# Two simple formulas for the shear constant of a diamond-structure crystal

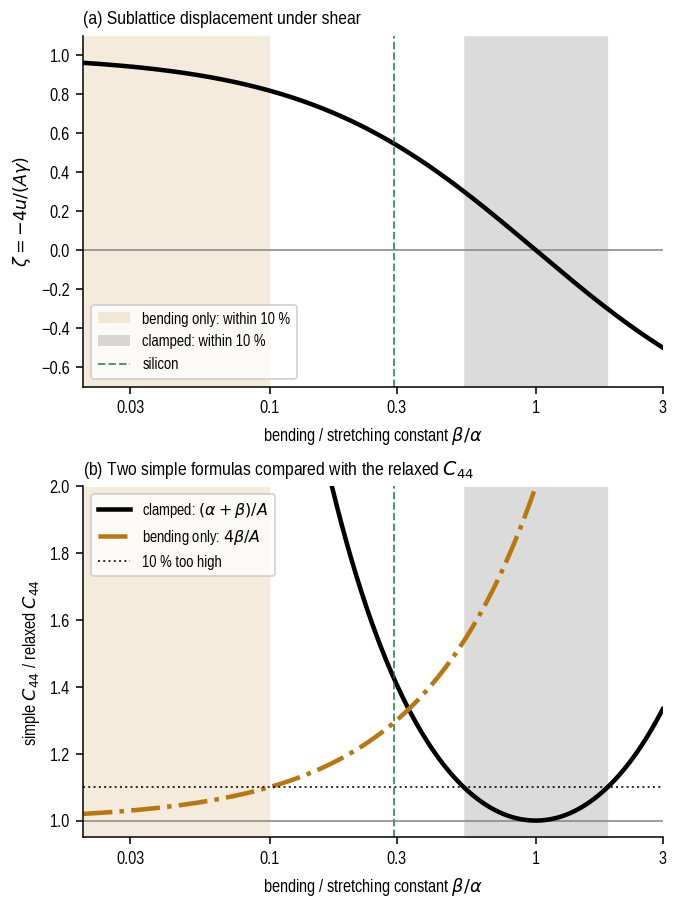

In Keating's model of a diamond-structure crystal, $\alpha$ measures the resistance to bond stretching and $\beta$ the resistance to angle bending. Under an engineering shear $\gamma$, the two sublattices may also shift relative to each other by $u$, beyond the uniform strain. For a static, initially stress-free lattice with cube edge $A$, letting this shift relax gives

$$C_{44}=\frac{4\alpha\beta}{A(\alpha+\beta)}.$$

Each simple formula in panel (b) replaces this relaxation by a constraint. "Clamped" sets $u=0$; "bending only" makes the bonds rigid. A constraint can only stiffen the crystal, so neither curve falls below 1.

The two errors grow differently. Stretching and bending share the shear like springs in series, and rigid bonds remove the stretching compliance. The resulting fractional error is exactly $\beta/\alpha$, first order in the small ratio. The bending-only formula therefore stays within 10% for

$$\beta/\alpha\le 0.1.$$

For the clamped formula, use panel (a). Its $\zeta$ expresses the relaxed shift on a scale where 0 means no shift and 1 the shift that keeps all bond lengths fixed to first order. Read $\zeta$ where the curve enters and leaves the grey band: the two values have equal size and opposite sign. The energy is stationary at the relaxed position, so holding the sublattices away from it costs energy proportional to the square of the missing shift. In this model,

$$\frac{C_{44}^{\rm clamped}}{C_{44}}=\frac{1}{1-\zeta^2}.$$

Insert either reading and you recover the dotted line in panel (b). A shift that is plainly visible in panel (a) thus costs only 10% in stiffness. This gives the clamped formula a broad range around $\beta=\alpha$:

$$0.54\le\beta/\alpha\le1.86.$$

Between the coloured and grey bands, neither formula meets the 10% limit. Since both err upwards, the smaller prediction is always the better one. Follow the lower of the two curves in panel (b) from left to right: its error peaks where they cross, then returns to the same height at the right-hand edge. That height is the worst error of the "take the smaller" rule over the range drawn.

Silicon, with $\beta/\alpha$ obtained from its measured $C_{11}$ and $C_{12}$, lies just to the left of the crossing. Bending only is the better shortcut there, but it is still almost 30% above the relaxed model value. For silicon, keep both constants and let the sublattices relax.